# Optimum persulfate concentration for cobalt removal

## Problem

A cobalt film is polished in a slurry that contains citrate and persulfate. Persulfate has two roles in the model used here: it dissolves bare cobalt, and it builds a passive film that blocks dissolution. Let $C$ be the persulfate concentration at the surface and $\theta$ the fraction of the surface covered by the passive film. The premises are:

1. Bare cobalt dissolves by $\mathrm{Co + S_2O_8^{2-} \to Co^{2+} + 2\,SO_4^{2-}}$, and citrate binds the $\mathrm{Co^{2+}}$ ions. The thickness removed per unit time is $kC$ on a fully bare surface and zero under the film.
2. The film forms on bare surface with frequency $k_p C^m$. An order $m>1$ is called cooperative.
3. Abrasion and citrate together remove the film with frequency $k_r$. The cobalt carried away in the film is left out of the removal rate.
4. Citrate concentration, pH, temperature, pressure and speed are fixed, so $k$, $k_p$ and $k_r$ are constants. The coverage is steady throughout the polish.

The rate constants are specified through values at a reference concentration $C_0$. The kinetic parameters are assumed, so the results belong to this model system and are not measured properties of cobalt.

| Quantity | Value | Status |
|---|---|---|
| Reference concentration $C_0$ | 40 mol/m³ | given |
| Bare-surface removal rate at $C_0$, $R_0=kC_0$ | 4 nm/s | assumed |
| Film formation frequency at $C_0$, $r_p=k_pC_0^m$ | 0.1 s⁻¹ | assumed |
| Film removal frequency $k_r$ | 0.4 s⁻¹ | assumed |
| Passivation order $m$ | 3 | assumed |
| Cobalt thickness to remove, $h$ | 200 nm | given |

Note that 1 mol/m³ equals 1 mmol/L.

**(a)** Derive the removal rate $R(C)$. Find the concentration $C^*$ that maximizes it, the peak rate $R^*$ and the time needed to remove $h$.

**(b)** Find the concentration window in which $R$ is at least 0.9 of $R^*$.

**(c)** The film removal frequency is raised by a factor $s=$ 2, with $k$ and $k_p$ unchanged. Find the rate at the old optimum concentration, and then the new optimum and its rate.

**(d)** Suppose that the passivation order is 1 instead, with the same $R_0$, $r_p$ and $k_r$ at $C_0$. What happens to the peak?

## Solution

### (a) Rate law and optimum

The coverage obeys

$$\frac{d\theta}{dt}=k_pC^m(1-\theta)-k_r\theta .$$

Setting this to zero gives the bare fraction

$$1-\theta=\frac{1}{1+KC^m},\qquad K=\frac{k_p}{k_r}=\frac{r_p}{k_rC_0^m}.$$

Dissolution takes place on the bare fraction, so

$$R(C)=kC(1-\theta)=\frac{kC}{1+KC^m}.$$

The derivative is

$$\frac{dR}{dC}=k\,\frac{1-(m-1)KC^m}{(1+KC^m)^2}.$$

For $m>1$ the numerator is positive at small $C$, changes sign once, and is negative beyond that point. The zero is therefore the global maximum:

$$C^*=[K(m-1)]^{-1/m}.$$

At this point $KC^{*m}=1/(m-1)$. The bare fraction is then $(m-1)/m$, and the peak rate is

$$R^*=kC^*\,\frac{m-1}{m}.$$

Now insert the data. The dissolution constant is $k=R_0/C_0=$ 0.100 nm s⁻¹ per mol/m³. For $m=3$ the passivation constant has the unit m⁹/mol³, and its value is $K=$ 3.91 × 10⁻⁶ m⁹/mol³. The product $KC^3$ is dimensionless, as the sum $1+KC^3$ requires.

With $K$ written through the reference values,

$$C^*=C_0\left[\frac{(m-1)\,r_p}{k_r}\right]^{-1/m}
=(40\ \mathrm{mol/m^3})\left[\frac{2\times 0.1\ \mathrm{s^{-1}}}{0.4\ \mathrm{s^{-1}}}\right]^{-1/3}.$$

This gives **$C^*=$ 50.4 mol/m³**.

A fully bare surface would lose $kC^*=$ 5.04 nm/s at this concentration. The film covers $\theta^*=1/m=1/3$ of the surface, which leaves two thirds of that rate: **$R^*=$ 3.36 nm/s**.

The removal time is $t=h/R^*=$ (200 nm)/(3.36 nm/s) = **59.5 s**.

### (b) Concentration window

Let $x=C/C^*$. Dividing $R$ by $R^*$ eliminates both rate constants:

$$\frac{R}{R^*}=\frac{mx}{m-1+x^m}.$$

Set this ratio equal to $f=$ 0.9 with $m=3$:

$$x^3-\frac{3}{f}\,x+2=0 .$$

Substitute $x=(2/\sqrt f)\cos\varphi$ and use $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$. The cubic becomes

$$\cos3\varphi=-f^{3/2}.$$

Its two positive roots $x$ follow from

$$\varphi_+=\tfrac13\arccos(-f^{3/2}),\qquad \varphi_-=\varphi_+-\tfrac{2\pi}{3}.$$

The third root, from $\varphi_++2\pi/3$, is negative and has no meaning as a concentration. The results are:

| Edge | $x$ | $C=xC^*$ |
|---|---|---|
| Lower | 0.705 | 35.5 mol/m³ |
| Upper | 1.37 | 68.9 mol/m³ |

Since $R$ rises up to $C^*$ and falls beyond it, the condition $R\ge fR^*$ holds between these two edges. The upper edge lies farther from $C^*$ than the lower edge does.

### (c) Faster film removal

Raising $k_r$ by the factor $s$ changes $K$ to $K/s$. At the old optimum concentration, $KC^{*m}=1/(m-1)$ still holds for the old $K$, so the new rate is

$$R_{\mathrm{old\ dose}}=\frac{kC^*}{1+\dfrac{1}{s(m-1)}}
=R^*\,\frac{sm}{s(m-1)+1}.$$

With $s=$ 2 and $m=3$ this is 4.03 nm/s, or 1.20 times the old peak rate.

The optimum itself moves. Because $C^*\propto K^{-1/m}$ and $R^*\propto C^*$, both grow by the same factor:

$$\frac{C^*_{\mathrm{new}}}{C^*}=\frac{R^*_{\mathrm{new}}}{R^*}=s^{1/m}.$$

The new optimum is **63.5 mol/m³**, with a peak rate of **4.23 nm/s**. Faster film removal thus raises the rate even at the old dose, and adjusting the persulfate concentration to the new optimum raises it further.

### (d) First-order passivation

For $0<m\le1$ the numerator of $dR/dC$ is

$$1+(1-m)KC^m>0 .$$

The rate then rises at every finite concentration, and there is no finite peak. The two cases differ at large $C$:

- For $m<1$, $R$ approaches $(k/K)\,C^{1-m}$ and grows without bound.
- For $m=1$, $R$ approaches the plateau $k/K$ from below.

With order 1 the constant is $K=r_p/(k_rC_0)$, so the plateau is

$$\frac{k}{K}=\frac{R_0k_r}{r_p}=\frac{(4\ \mathrm{nm/s})(0.4\ \mathrm{s^{-1}})}{0.1\ \mathrm{s^{-1}}}.$$

This equals **16 nm/s**. A finite optimum in this rate law therefore requires $m>1$: film formation must gain on dissolution as the persulfate concentration rises.

The plot below shows $R(C)$ for the original system, for doubled $k_r$ and for order 1, with $R_0=$ 4 nm/s and $r_p=$ 0.1 s⁻¹ held fixed at $C_0=$ 40 mol/m³. For $m=3$ the rate passes through a maximum, which moves to a higher concentration and a higher rate when the film is removed faster. For $m=1$ the rate keeps rising over the whole range shown.

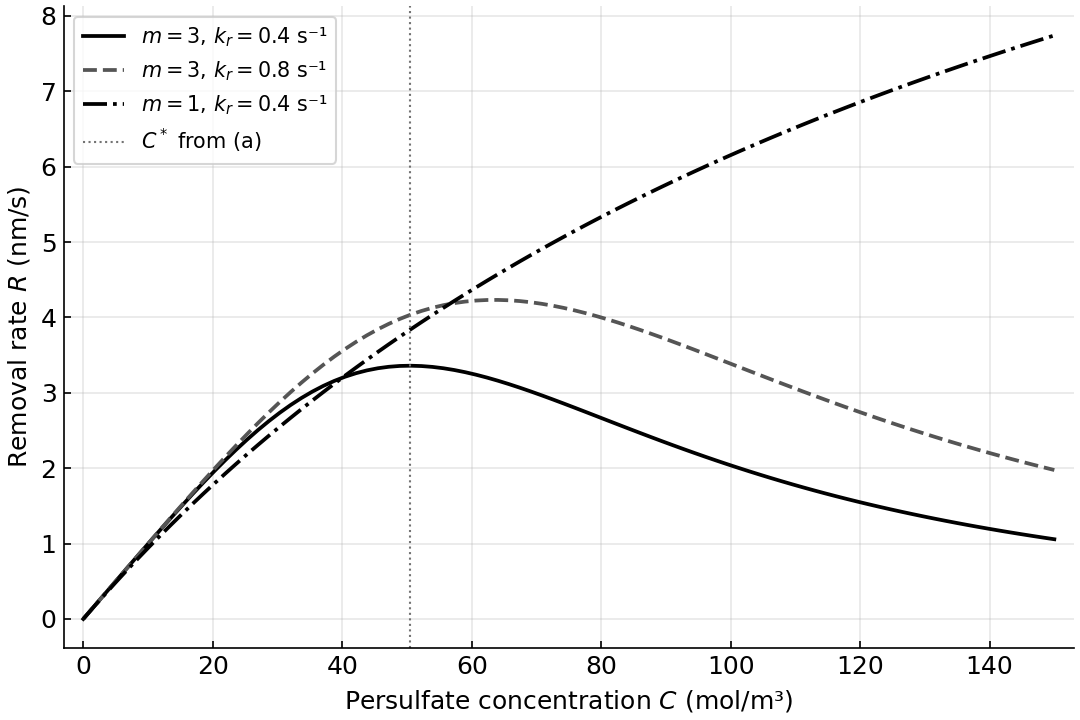

